APPENDIX. IMPURITY SCALING AND DUALITY FOR A POINT CONTACT BETWEEN ν = 1/3 EDGES

A.1 Premises and conventions

Two counterpropagating edges of a Laughlin fluid with filling ν = 1/m, m odd, run along x and meet at a point contact at x = 0. Away from the contact they do not interact with each other, and both have speed u. Let n_R and n_L be their number densities, measured from equilibrium in units of the electron charge magnitude e. The premises are

H₀ = (πħu/ν) ∫dx (n_R² + n_L²),
[n_R(x), n_R(x′)] = −(iν/2π) ∂ₓδ(x−x′),

with the opposite sign for n_L, while n_R and n_L commute. The Heisenberg equation then gives ∂ₜn_R = −u∂ₓn_R, a right mover. Currents are counted as positive when positive charge moves to the right, with carriers assigned charge +e; reversing the sign of the charge changes no conductance.

Define fields φ and θ by

n_R + n_L = −∂ₓφ/π,  n_R − n_L = K∂ₓθ/π,  K = ν.

The commutators above follow from [φ(x), ∂ₓ′θ(x′)] = iπδ(x−x′), and the Hamiltonian becomes

H₀ = (ħu/2π) ∫dx [K(∂ₓθ)² + (∂ₓφ)²/K].  (1)

This is the Hamiltonian of a spinless Luttinger liquid with parameter K, where K = 1 describes free fermions. The scaling results below are therefore written for general K, and K = 1/3 is inserted at the end.

Without a barrier, an edge filled at potential energy μ minimises πħu n_R²/ν − μn_R, so n_R = νμ/(2πħu). It carries the current eu n_R = νeμ/h. With a voltage U between the incoming edges the conductance is

G₀ = νe²/h.

The weak barrier is the term

H_V = V cos 2φ(0), V > 0.

To see what it transfers, use n_R = ½(−∂ₓφ/π + K∂ₓθ/π). Since φ commutes with ∂ₓφ,

[n_R(x), e^{2iφ(0)}] = Kδ(x) e^{2iφ(0)}.  (2)

The operator e^{2iφ(0)} thus adds charge Ke to the right mover and, by the same calculation, removes Ke from the left mover. At K = ν it moves one quasiparticle of charge νe between the edges.

A.2 The field at the contact

The momentum conjugate to φ is ħ∂ₓθ/π. Eliminating it from (1) gives the action in imaginary time τ,

S₀/ħ = (1/2πK) ∫dx dτ [(∂_τφ)²/u + u(∂ₓφ)²].

The barrier involves φ(0,τ) alone, so the other Gaussian variables can be integrated out. The spectral density of φ(0,τ) is

∫(dk/2π) πK/(ω²/u + uk²) = πK/(2|ω|).

The Gaussian action that reproduces it is

S_loc/ħ = ∫(dω/2π) |ω||φ(ω)|²/(πK).  (3)

The speed u has dropped out. High frequencies are cut off by multiplying the spectral density by exp(−ħ|ω|/Λ), which defines the energy Λ. Then

D(τ) = ⟨[φ(τ) − φ(0)]²⟩ = K ∫₀^∞ (dω/ω)(1 − cos ωτ) e^{−ħω/Λ} = (K/2) ln(1 + Λ²τ²/ħ²).

For τ ≫ ħ/Λ this is K ln(Λτ/ħ). Because φ is Gaussian,

⟨e^{2iφ(τ)} e^{−2iφ(0)}⟩ = e^{−2D(τ)} = (Λ²τ²/ħ²)^{−K}.  (4)

An operator whose correlator falls as τ^{−2d} has scaling dimension d. The barrier therefore has d = K.

A.3 Flow of the weak barrier

Lower the cutoff from Λ to Λ′ = Λe^{−l}. The spectral density splits into the part with cutoff Λ′ and a positive remainder, so φ = φ₁ + φ₂ with independent Gaussian parts. The removed part φ₂ has the variance

⟨φ₂²⟩ = (K/2) ∫₀^∞ (dω/ω)(e^{−ħω/Λ} − e^{−ħω/Λ′}) = Kl/2.

To first order in V, integrating out φ₂ replaces the barrier by its average,

⟨cos 2(φ₁ + φ₂)⟩ = e^{−2⟨φ₂²⟩} cos 2φ₁ = e^{−Kl} cos 2φ₁.

The energy V has become Ve^{−Kl}, while the cutoff has become Λe^{−l}. Their ratio v(l) is the initial V/Λ times e^{(1−K)l}, so

dv/dl = (1 − K)v.  (5)

If V is measured in units of the running cutoff, this reads dV/dl = (1 − K)V. The barrier grows towards low energy for K < 1, is marginal at this order for K = 1, and decays for K > 1.

A higher harmonic cos 2pφ, with integer p, has its exponent in (4) multiplied by p² and hence has dimension p²K. At K = 1/3 the first harmonic has dimension 1/3, whereas every higher one has dimension at least 4/3 and decays. This justifies keeping p = 1 at low energy when all bare harmonics are weak.

Extrapolating (5) to v = 1 defines the crossover scale. With kT* equal to the running cutoff at that point, where k is the Boltzmann constant,

kT* = Λ(V/Λ)^{1/(1−K)}, K < 1.  (6)

The choice v = 1 is a convention that fixes the numerical factor in T*.

A.4 Strong barrier and duality

Expand the partition function in V. Each order contains factors e^{2iε_jφ(τ_j)} with ε_j = ±1 and weight V/(2ħ) per unit time. Terms with Σε_j ≠ 0 vanish at zero temperature because the low-frequency fluctuations of φ diverge. For the others, the Gaussian average and D(τ) give

⟨∏_j e^{2iε_jφ(τ_j)}⟩ = ∏_{i<j} (Λ|τ_i − τ_j|/ħ)^{2ε_iε_jK}.  (7)

The number of factors is even, so the minus signs of the expansion cancel. The result is a gas of charges ε_j on the time axis with logarithmic interaction.

Now let the barrier be strong. The field φ(0,τ) rests in the minima φ = π(n + ½) of V cos 2φ, with n integer, and moves between neighbouring minima in steps of ε_jπ at times τ_j. The number of electrons to the right of the contact is −∫₀^∞dx ∂ₓφ/π = [φ(0) − φ(∞)]/π. A step of π therefore carries one whole electron across the contact.

Take steps that are well separated compared with ħ/Λ. Let their finite width multiply φ(ω) by exp(−ħ|ω|/2Λ), where Λ is now the cutoff of the strong-barrier description. Then

|φ(ω)|² = (π²/ω²) |Σ_j ε_j e^{iωτ_j}|² e^{−ħ|ω|/Λ}.

For Σε_j = 0,

|Σ_j ε_j e^{iωτ_j}|² = −2 Σ_{i<j} ε_iε_j [1 − cos ω(τ_i − τ_j)].

Insertion in (3) and the integral of Section A.2 give

S_loc/ħ = −(2/K) Σ_{i<j} ε_iε_j ln(Λ|τ_i − τ_j|/ħ).

The statistical weight exp(−S_loc/ħ) is therefore

∏_{i<j} (Λ|τ_i − τ_j|/ħ)^{2ε_iε_j/K}.  (8)

The core action of a step and the fluctuations around it are taken to enter through one factor per step, written t/(2ħ) per unit time. This defines the link amplitude t. Comparison of (7) and (8) gives the duality

K ↔ 1/K,  V ↔ t.  (9)

The same weights follow from a link Hamiltonian. After pinch-off, two separate fluids face each other, and their edges run in opposite directions along the gap. They form a pair of the kind described in Section A.1, with a field χ in place of φ. The term

H_t = t cos[2χ(0)/K]

has exponents 1/K times those of cos 2φ in the operator and hence 1/K² times those in its correlator. The power in (4) is thus divided by K², in agreement with (8). By the argument leading to (2), exp(2iχ/K) transfers charge e. The link has dimension 1/K, and the averaging of Section A.3 gives, for t in units of the running cutoff,

dt/dl = (1 − 1/K)t.  (10)

For K < 1 the link decays while the barrier grows. Both flows lead towards the disconnected contact.

The barrier's growth rate 1 − K and the link's growth rate 1 − 1/K have opposite signs on either side of K = 1, as the plot against K on a logarithmic axis shows. The two curves are mirror images about K = 1, where both rates vanish; this is the duality K ↔ 1/K of (9). At K = 1/3 the link decays faster than the barrier grows.

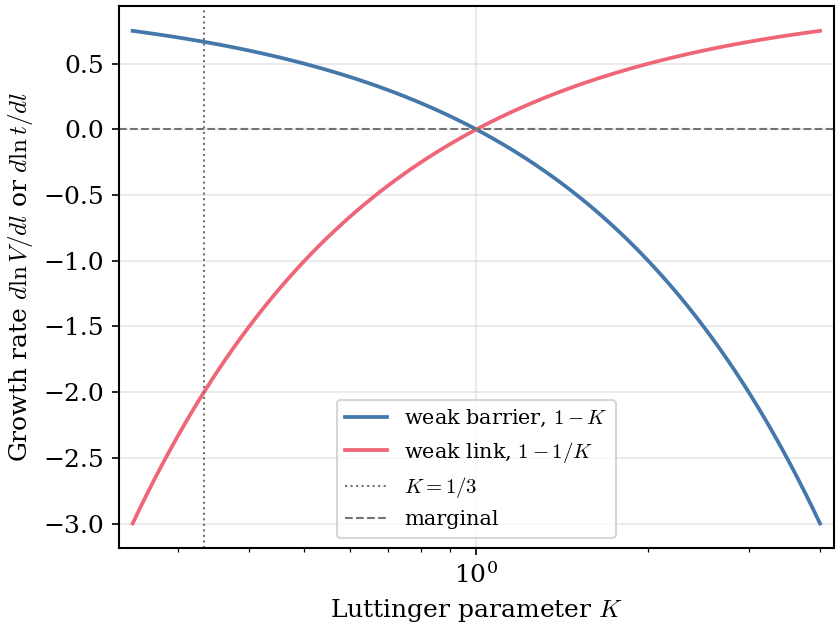

A.5 Conductance at finite temperature

At temperature T the frequencies are ω_n = 2πnkT/ħ, and the integral for D(τ) becomes a sum:

D(τ) = K Σ_{n≥1} (1/n)(1 − cos ω_nτ) e^{−ħω_n/Λ}.

For 2πkT ≪ Λ and τ ≫ ħ/Λ, with τ equally far from the end of the period ħ/kT, the series Σ cos(nx)/n = −ln[2 sin(x/2)] and Σ e^{−nε}/n = −ln(1 − e^{−ε}) give

D(τ) = K ln[(Λ/πkT) sin(πkTτ/ħ)].

Continue to real time s by setting τ = is. For an operator of dimension d the correlator is

C(s) = {πkT / [iΛ sinh(πkT(s − i0)/ħ)]}^{2d}.  (11)

Consider a transfer Hamiltonian (a/2)(A + A†), where A has correlator (11) and transfers charge q. Here a = V, d = K, q = Ke for the barrier, and a = t, d = 1/K, q = e for the link. Under a voltage U a forward transfer releases the energy E = qU. The golden rule gives the forward rate

w(E) = (a²/4ħ²) ∫ds e^{iEs/ħ} C(s).

Shift the contour to s − iħ/(2kT). The hyperbolic sine becomes a hyperbolic cosine, and a factor e^{E/2kT} appears. With x = πkTs/ħ and

∫dx e^{ibx}/cosh^{2d}x = 2^{2d−1}|Γ(d + ib/2)|²/Γ(2d),

where the integral runs over all real x, the rate is

w(E) = (a²/4ħΛ)(2πkT/Λ)^{2d−1} e^{E/2kT} |Γ(d + iE/2πkT)|²/Γ(2d).

The net current is q[w(E) − w(−E)]. For |E| ≪ kT the difference of exponentials is E/kT, so the conductance of the transfer process is

g = (q²/h) π² (a/Λ)² (2πkT/Λ)^{2d−2} Γ(d)²/Γ(2d).  (12)

For the weak barrier this current is subtracted from G₀U. With the beta function B(x, y) = Γ(x)Γ(y)/Γ(x + y),

δG = −(K²e²/h) π² (V/Λ)² (2πkT/Λ)^{2(K−1)} B(K, K).  (13)

For the weak link it is the whole current, and

G = (e²/h) π² (t/Λ)² (2πkT/Λ)^{2/K−2} Γ(1/K)²/Γ(2/K).  (14)

Hence δG ∝ −V²T^{2(K−1)} and G ∝ t²T^{2/K−2}. These are the squares of the couplings obtained by running (5) and (10) down to a cutoff proportional to kT. Equations (13) and (14) hold to second order in V and t, for linear response and 2πkT ≪ Λ.

The prefactor can be checked at K = 1. Free fermion fields give ψ_R†ψ_L a correlator of magnitude 1/(2πuτ)², so (4) identifies e^{2iφ} with (2πħu/Λ)ψ_R†ψ_L up to a phase. The barrier becomes (πħuV/Λ)(ψ_R†ψ_L + h.c.). Spread this coupling over a short interval. At zero energy the one-particle equations are then

∂ₓψ_R = −iγψ_L,  ∂ₓψ_L = iγψ_R,

where the integral of γ over the interval is πV/Λ. With no wave arriving from the right, the reflection probability is tanh²(πV/Λ), whose leading term is π²(V/Λ)². Equation (13) at K = 1 gives the same reduction in units of e²/h.

A.6 Spinful wires

Consider a homogeneous wire with independent charge and spin modes, each described by (1) with parameters K_ρ and K_σ. For spin s = ↑, ↓ the fields are φ_s = (φ_ρ ± φ_σ)/√2. Keep the spin-conserving barrier V(cos 2φ_↑ + cos 2φ_↓). Its operators contain exp[i√2(φ_ρ ± φ_σ)]. By (4), exp(icφ) has dimension c²K/4, so the two modes together give

d_V = (K_ρ + K_σ)/2.

For a strong barrier, the transfer of one electron changes one φ_s by π. Each of φ_ρ and φ_σ then changes by π/√2 in magnitude. The action (3) is quadratic in the step height, so each mode contributes half of the exponent in (8), and

d_t = (1/K_ρ + 1/K_σ)/2.

The flows are dV/dl = (1 − d_V)V and dt/dl = (1 − d_t)t. The product of the two mode correlators has the form (11), so the temperature dependence T^{2d−2} of (12) gives

δG ∝ −V²T^{K_ρ+K_σ−2},  G ∝ t²T^{1/K_ρ+1/K_σ−2}.

A.7 Numerical illustration at ν = 1/3

Set K = 1/3. The barrier flow is dV/dl = (2/3)V and the link flow is dt/dl = −2t. Accordingly δG ∝ −V²T^{−4/3} and G ∝ t²T⁴.

Take a model contact at T = 0.1 K with an assumed cutoff Λ = 0.5 meV and an assumed barrier V/Λ = 0.02. The ratio 2πkT/Λ is 0.108. Equation (6) gives

T* = Λ(V/Λ)^{3/2}/k = 0.0164 K,

which lies below the chosen temperature. At a running cutoff kT the barrier has grown to v = (V/Λ)(Λ/kT)^{2/3} = 0.300, still below one. Dividing (13) by G₀ = e²/(3h) gives

δG/G₀ = −(π²/3)(V/Λ)²(2πkT/Λ)^{−4/3} Γ(1/3)²/Γ(2/3) = −0.135.

The conductance of the weakly constricted contact is thus 0.865 G₀.

For the opposite limit, take a pinched-off contact with the same temperature and cutoff and an assumed link amplitude t/Λ = 0.2. Equation (14) gives

G/G₀ = 3π²(t/Λ)²(2πkT/Λ)⁴ Γ(3)²/Γ(6) = 5.43 × 10⁻⁶.

Within these two formulas, halving the temperature multiplies the barrier's conductance reduction by 2.52 and divides the link conductance by 16.